Ammonia threshold against indium droplets on InN, inferred from threshold readings

I have InN at 600 °C in nitrogen with 1 mbar of hydrogen, and I want the ammonia pressure above which no liquid indium forms. My unknowns are the standard enthalpy ΔH° and entropy ΔS° of

InN(s) + 3/2 H₂ = In(l) + NH₃.  (1)

Premises

The gases are ideal, with standard pressure 1 bar. Pressures in formulas are in bar and are held fixed at the surface. InN and indium are pure bulk phases with pressure-independent chemical potentials, and no indium evaporates. I treat nitrogen as inert, excluding both ammonia cracking and direct release of N₂ from the solid, so equilibrium means equilibrium of (1) alone. I take ΔH° and ΔS° as constant over the range of the data.

The threshold

With Q = p_NH₃/p_H₂^(3/2), the Gibbs energy change per mole of liquid formed is

ΔG = ΔH° − TΔS° + RT ln Q = RT ln(Q/K_L),

ln K_L = −ΔH°/(RT) + ΔS°/R.

For Q > K_L, ΔG is positive: no liquid forms, and existing droplets turn into nitride. Droplets neither grow nor shrink at the ammonia pressure

p* = K_L(T) p_H₂^(3/2).  (2)

Data

These readings of p* are made for the exercise and rounded, so what I infer belongs to the model and not to real InN. At 1 mbar of hydrogen:

550 °C: 0.52 µbar
575 °C: 0.55 µbar
600 °C: 0.61 µbar
625 °C: 0.64 µbar
650 °C: 0.71 µbar

Two further readings at 600 °C give 0.077 µbar at 0.25 mbar of hydrogen and 4.8 µbar at 4 mbar. I assume independent errors in each ln p*, rounding included, with standard deviation σ = 0.02. Each ± below is one standard error.

The extra pair checks the exponent n of the hydrogen pressure. If r is the ratio of their hydrogen pressures, n is the logarithm of their threshold ratio divided by ln r, with error √2 σ/ln r. I get n = 1.491 ± 0.010, within one standard error of 3/2, and keep 3/2.

Inversion

I convert the five readings of the temperature series to y = ln K_L by (2). With T₀ = 873.15 K and x = T₀/T − 1, the model is a straight line:

y = A − Bx,  A = ln K_L(T₀),  ΔH° = RT₀B,  ΔS° = R(A + B).

Let x̄ and ȳ be the means and D = Σ(xᵢ − x̄)². Minimising the sum of squared residuals gives

B = −Σ(xᵢ − x̄)yᵢ/D,  A = ȳ + Bx̄.  (3)

Here x̄ = 0.00164 and D = 0.00825, so A = -3.956 and B = 2.69. The squared residuals divided by σ² sum to χ² = 2.6, for three degrees of freedom.

Random errors

Both ȳ and B are linear in the yᵢ, so their variances are σ² times the sums of their squared weights: σ²/5 and σ²/D. Their covariance vanishes because Σ(xᵢ − x̄) = 0. From A = ȳ + Bx̄ and ΔS° = R[ȳ + B(1 + x̄)] I then have

σ_A = σ√(1/5 + x̄²/D),
σ_H = RT₀σ/√D,
σ_S = Rσ√(1/5 + (1 + x̄)²/D).

The inferred parameters are

ΔH° = 19.5 ± 1.6 kJ/mol,
ΔS° = -10.5 ± 1.8 J/(mol K),
K_L(T₀) = 0.0191, with σ_A = 0.0090 in its logarithm.

Enthalpy and entropy share the error of B. Their covariance is R²T₀σ²(1 + x̄)/D, and their correlation coefficient is

ρ = (1 + x̄)/√((1 + x̄)² + D/5) = 0.9992.

Adding their errors as if independent would give 0.31 for the error of ln K_L(T₀), more than thirty times σ_A. I therefore keep the covariance when predicting a threshold.

Calibration errors

Suppose every hydrogen reading is too high by a factor exp(ε). Each y shifts by −3ε/2, so by (3) B and ΔH° are unchanged, while δA = −3ε/2 and δΔS° = −3Rε/2, with δ meaning inferred minus true. An assumed ε = 0.05 shifts the entropy by −0.62 J/(mol K).

Suppose instead the thermometer reads too high by τ. Since d ln K_L/dT = B(1 + x)²/T₀, each y shifts by −(Bτ/T₀)(1 + 2x), to first order in τ and x. Thus δA = −Bτ/T₀ and δB = 2Bτ/T₀, giving δΔH° = 2ΔH°τ/T₀ and δΔS° = ΔH°τ/T₀². For an assumed τ = 5 K these are 0.22 kJ/mol and 0.13 J/(mol K).

The ammonia setting

At T₀ and 1 mbar of hydrogen, (2) gives p* = 0.605 µbar. With the same instruments at the same readings, both calibration errors cancel, because I reproduce the conditions under which the data were taken. A margin of two standard errors in ln p* then calls for ammonia above p* exp(2σ_A) = 0.616 µbar.

To transfer the result to correctly calibrated instruments, I treat the two calibration errors as independent, with zero mean and standard deviations equal to the assumed ε and τ, and take the ammonia scale as correct. The error of ln p* becomes

s = √(σ_A² + (3ε/2)² + (Bτ/T₀)²) = 0.077.

The hydrogen calibration contributes most, 95% of the variance. The same margin against droplets now calls for ammonia above p* exp(2s) = 0.71 µbar.

How much ammonia keeps the droplets away across the temperature range of the data? For 1 mbar of hydrogen I plot the five readings, the fitted threshold p* below which liquid forms, and both margins of two standard errors, with the error of ln p* evaluated at each temperature. The margin for the same instruments hugs the fit near T₀, where it calls for 0.616 µbar, and widens toward the ends, while the margin for correctly calibrated instruments lies well above it throughout and passes through 0.71 µbar at T₀.

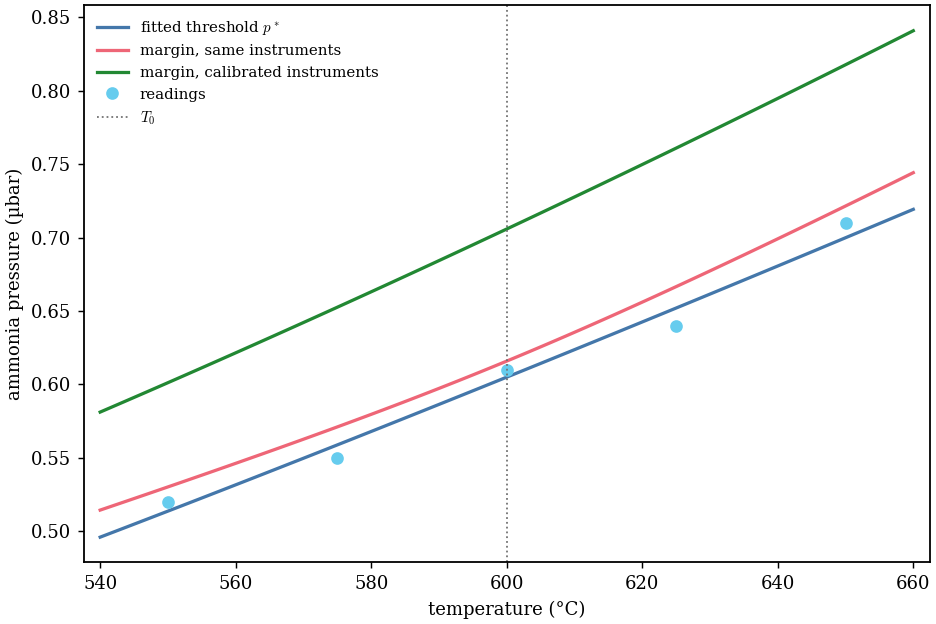

